# Optimum voltage ratio for maximum generated power in an oscillator transistor

## 1. Conventions and premises

- Phasors are peak values with time factor $e^{j\omega t}$. An asterisk denotes the complex conjugate.
- The transistor is a two-port with a common source: port 1 is gate–source, port 2 is drain–source. Both currents are counted positive **into** the two-port.
- At the fundamental frequency the port phasors obey
$$I_1=y_{11}V_1+y_{12}V_2,\qquad I_2=y_{21}V_1+y_{22}V_2,$$
with $y_{ik}=g_{ik}+jb_{ik}$. The admittances are taken as independent of the voltages.
- $V_1\neq 0$ is held fixed, $V_2$ is free in magnitude and phase, and $g_{22}>0$.

Wanted: the ratio $A=V_2/V_1$ that maximizes the net power $P$ flowing **out of** the two-port, summed over both ports.

## 2. Net power as a function of the ratio

With peak phasors, the average power entering port $k$ is $\tfrac12\mathrm{Re}(V_k^*I_k)$. Hence
$$P=-\tfrac12\,\mathrm{Re}\left(V_1^*I_1+V_2^*I_2\right).$$

Insert the currents:
$$P=-\tfrac12\left[g_{11}|V_1|^2+g_{22}|V_2|^2+\mathrm{Re}\left(y_{12}V_1^*V_2+y_{21}V_1V_2^*\right)\right].$$

The susceptances $b_{11}$ and $b_{22}$ have dropped out, because they multiply the real numbers $|V_1|^2$ and $|V_2|^2$ and give imaginary terms.

A complex number and its conjugate have the same real part, so
$$\mathrm{Re}(y_{12}V_1^*V_2)=\mathrm{Re}(y_{12}^*V_1V_2^*).$$

The two cross terms now share the factor $V_1V_2^*=|V_1|^2A^*$. Define
$$s=y_{21}+y_{12}^*.$$
Then
$$P=-\frac{|V_1|^2}{2}\left[g_{11}+g_{22}|A|^2+\mathrm{Re}(A^*s)\right].\tag{1}$$

## 3. Completing the square

For real $g_{22}>0$,
$$g_{22}\left|A+\frac{s}{2g_{22}}\right|^2=g_{22}|A|^2+\mathrm{Re}(A^*s)+\frac{|s|^2}{4g_{22}}.$$

Solve this for the two $A$-dependent terms of (1) and substitute:
$$P=\frac{|V_1|^2}{2}\left[\frac{|s|^2}{4g_{22}}-g_{11}-g_{22}\left|A+\frac{s}{2g_{22}}\right|^2\right].\tag{2}$$

The last term is never positive, and it vanishes at exactly one $A$. The maximum is therefore global and unique:

$$\boxed{A_{\rm opt}=-\frac{y_{21}+y_{12}^*}{2g_{22}},\qquad P_{\max}=\frac{|V_1|^2}{2}\left(\frac{|y_{21}+y_{12}^*|^2}{4g_{22}}-g_{11}\right)}\tag{3}$$

**Role of $g_{22}>0$.** If $g_{22}<0$, the term $-g_{22}|A|^2$ makes (1) grow without bound as $|A|\to\infty$. If $g_{22}=0$ and $s\neq0$, the choice $A=-ts$ with $t>0$ gives a bracket $g_{11}-t|s|^2$, and $P$ again grows without bound with $t$. In both cases no maximum exists.

**Cost of another ratio.** Equation (2) gives the shortfall directly:
$$P_{\max}-P=\frac{|V_1|^2}{2}\,g_{22}\,|A-A_{\rm opt}|^2.\tag{4}$$
Contours of equal power are circles in the complex $A$ plane, centred on $A_{\rm opt}$.

**Fixed magnitude.** Let $|A|=a$ be prescribed. The least value of $\mathrm{Re}(A^*s)$ is $-a|s|$, reached when $A$ points opposite to $s$. Then
$$P_a=\frac{|V_1|^2}{2}\left(a|s|-g_{11}-g_{22}a^2\right).\tag{5}$$
The best phase is the same for every $a>0$. Setting the derivative with respect to $a$ to zero gives $a=|s|/(2g_{22})$, in agreement with (3).

## 4. When the maximum is positive

From (3), $P_{\max}>0$ is equivalent to
$$|y_{21}+y_{12}^*|^2>4g_{11}g_{22}.\tag{6}$$

This can be tied to Mason's unilateral gain
$$U=\frac{|y_{21}-y_{12}|^2}{4(g_{11}g_{22}-g_{12}g_{21})},\qquad g_{11}g_{22}>g_{12}g_{21}.$$

Expand both squares:
$$|y_{21}+y_{12}^*|^2=(g_{21}+g_{12})^2+(b_{21}-b_{12})^2,$$
$$|y_{21}-y_{12}|^2=(g_{21}-g_{12})^2+(b_{21}-b_{12})^2.$$

Their difference is $4g_{12}g_{21}$. Therefore
$$|y_{21}+y_{12}^*|^2-4g_{11}g_{22}=|y_{21}-y_{12}|^2-4(g_{11}g_{22}-g_{12}g_{21}).$$

The left side is positive exactly when (6) holds. The right side is positive exactly when $U>1$. Under the stated sign condition on the denominator, positive $P_{\max}$ and $U>1$ are the same requirement.

## 5. Power at each port

Let $P_1$ and $P_2$ be the powers leaving ports 1 and 2 at the optimum. For port 2,
$$P_2=-\frac{|V_1|^2}{2}\left[g_{22}|A_{\rm opt}|^2+\mathrm{Re}(y_{21}A_{\rm opt}^*)\right].$$

Insert $A_{\rm opt}=-s/(2g_{22})$ and use $y_{21}s^*=|y_{21}|^2+y_{21}y_{12}$:
$$P_2=\frac{|V_1|^2}{2}\,\frac{2|y_{21}|^2+2\,\mathrm{Re}(y_{12}y_{21})-|s|^2}{4g_{22}}.$$

Since $|s|^2=|y_{21}|^2+|y_{12}|^2+2\,\mathrm{Re}(y_{12}y_{21})$,
$$P_2=\frac{|V_1|^2}{2}\,\frac{|y_{21}|^2-|y_{12}|^2}{4g_{22}},\qquad P_1=P_{\max}-P_2.\tag{7}$$

## 6. What a three-stage ring imposes

Take three identical stages. Identical passive networks couple each drain to the next gate. In the operating state let $T$ be the ratio of the next gate voltage to the drain voltage. One step around the ring multiplies the gate phasor by $TA$. Three steps return to the start, so
$$(TA)^3=1.$$

The rotating modes are $TA=e^{\pm j2\pi/3}$. Take the upper sign, and let each stage carry the waveform of the preceding one advanced by one third of a period. The $n$th harmonic then acquires the factor $e^{j2\pi n/3}$ per stage.

- For $n=1$ the three phasors sum to $1+e^{j2\pi/3}+e^{j4\pi/3}=0$.
- For $n=3$ each factor is 1, and the three phasors add in phase.

This is the triple-push principle: a symmetric common node cancels the fundamental and collects the third harmonic.

With a direct connection, $T=1$ and the ring forces $A=e^{\pm j2\pi/3}$. To operate at the optimum instead, the coupling network must provide
$$T_{\rm opt}=\frac{e^{j2\pi/3}}{A_{\rm opt}}.\tag{8}$$

The drain of one stage delivers $P_2$ to its coupling network, and the next gate receives $-P_1$. The difference, $P_2+P_1=P_{\max}$, is the fundamental power absorbed per stage by the coupling network and its loads.

## 7. Admittances of a model transistor

The model has a gate resistance $R_g$ in series with an internal gate node at voltage $V'$. Capacitances $C_{gs}$ and $C_{gd}$ connect this node to source and drain. A current $g_mV'$ and a conductance $g_{ds}$ lie between drain and source. Current balance gives, with $C=C_{gs}+C_{gd}$,
$$I_1=j\omega C\,V'-j\omega C_{gd}V_2,$$
$$I_2=(g_m-j\omega C_{gd})V'+(g_{ds}+j\omega C_{gd})V_2.$$

Insert $V'=V_1-R_gI_1$ in the first equation and set $D=1+j\omega R_gC$:
$$I_1=\frac{j\omega C\,V_1-j\omega C_{gd}V_2}{D},\qquad V'=\frac{V_1+j\omega R_gC_{gd}V_2}{D}.$$

Substituting $V'$ into $I_2$ and reading off coefficients,
$$y_{11}=\frac{j\omega C}{D},\qquad y_{12}=-\frac{j\omega C_{gd}}{D},\qquad y_{21}=\frac{g_m-j\omega C_{gd}}{D},$$
$$y_{22}=g_{ds}+j\omega C_{gd}+\frac{j\omega R_gC_{gd}(g_m-j\omega C_{gd})}{D}.\tag{9}$$

## 8. Numerical illustration: triple-push CMOS ring with a 150 GHz fundamental

The peak gate voltage is fixed at 0.2 V. The model transistor has these assumed parameters: $g_m=$ 20 mS, $g_{ds}=$ 2.5 mS, $C_{gs}=$ 16 fF, $C_{gd}=$ 5 fF and $R_g=$ 8 Ω. All results below belong to this model.

**Admittances.** Equation (9) at the fundamental gives:

| Quantity | Real part (mS) | Imaginary part (mS) |
|---|---|---|
| $y_{11}$ | 3.06 | 19.3 |
| $y_{12}$ | −0.728 | −4.60 |
| $y_{21}$ | 18.8 | −7.69 |
| $y_{22}$ | 2.79 | 5.42 |
| $s=y_{21}+y_{12}^*$ | 18.1 | −3.09 |

Here $g_{22}>0$, so (3) applies.

**Optimum.** The ratio has magnitude $|A_{\rm opt}|=$ 3.28 and phase 170°. The peak drain voltage is 0.657 V. The maximum net power is 0.540 mW per transistor.

**Ports.** By (7), the drain delivers 0.699 mW and the gate absorbs 0.159 mW. Their difference is the net power just found.

**Comparison at the same gate voltage.** Equations (1) and (5) give:

| Condition | Ratio $A$ | Net power per transistor (mW) |
|---|---|---|
| Optimum | $A_{\rm opt}$ | 0.540 |
| Unit magnitude, best phase | $-s/\lvert s\rvert$ | 0.249 |
| Direct ring, upper sign | $e^{j2\pi/3}$ | 0.117 |
| Direct ring, lower sign | $e^{-j2\pi/3}$ | 0.0101 |

The direct ring with the upper sign yields 21.7 % of the maximum. By (8), reaching the optimum in that rotation sense requires a coupling ratio of magnitude 0.305 and phase −50.3°.

The plot below shows the net power per transistor against $|A|$ for the best phase and for the phase $2\pi/3$, at a fundamental of 150 GHz and a peak gate voltage of 0.2 V. At the best phase the power peaks at $|A_{\rm opt}|$, well above the unit magnitude that the direct ring imposes. At the phase $2\pi/3$ the peak is lower and lies at a smaller magnitude, so adjusting the magnitude alone does not reach the optimum.

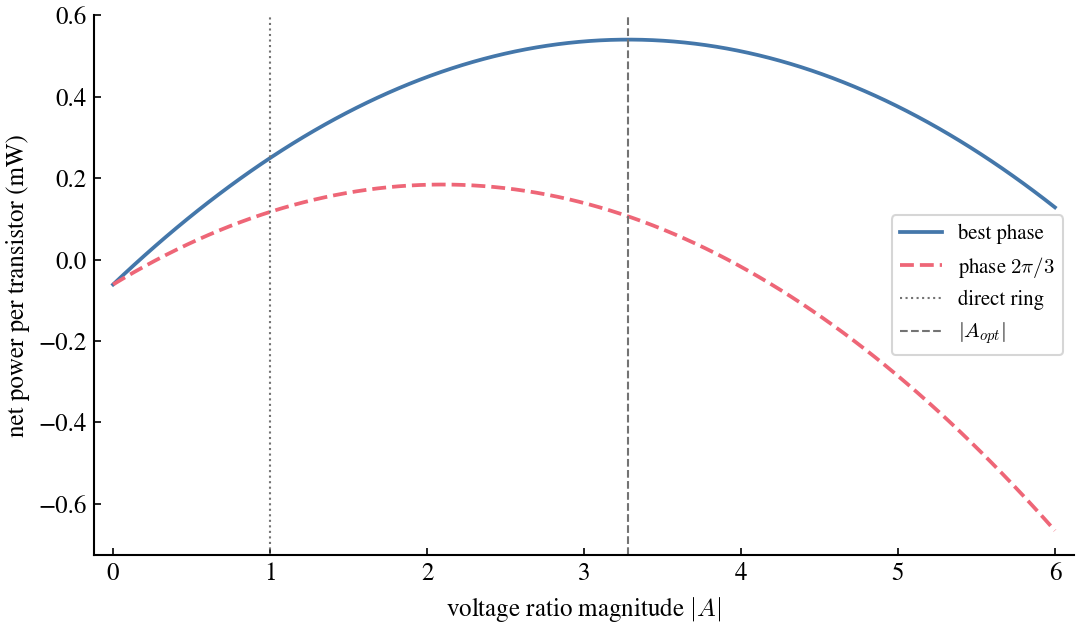

**Why the third harmonic is collected.** The activity ratio $|s|^2/(4g_{11}g_{22})$ is 9.84 at 150 GHz, so the transistor can supply net power there. Evaluating (9) at 450 GHz gives an activity ratio of 0.206, which is below 1, with $g_{11}$ and $g_{22}$ positive. By (3), $P$ is then negative for every $V_1\neq0$. For $V_1=0$ and $V_2\neq0$ it equals $-\tfrac12g_{22}|V_2|^2$, also negative. This linear model therefore cannot sustain a fundamental oscillation at 450 GHz in a passive network, whereas at 150 GHz it can supply up to 1.62 mW of fundamental power from the three transistors together at the stated gate voltage.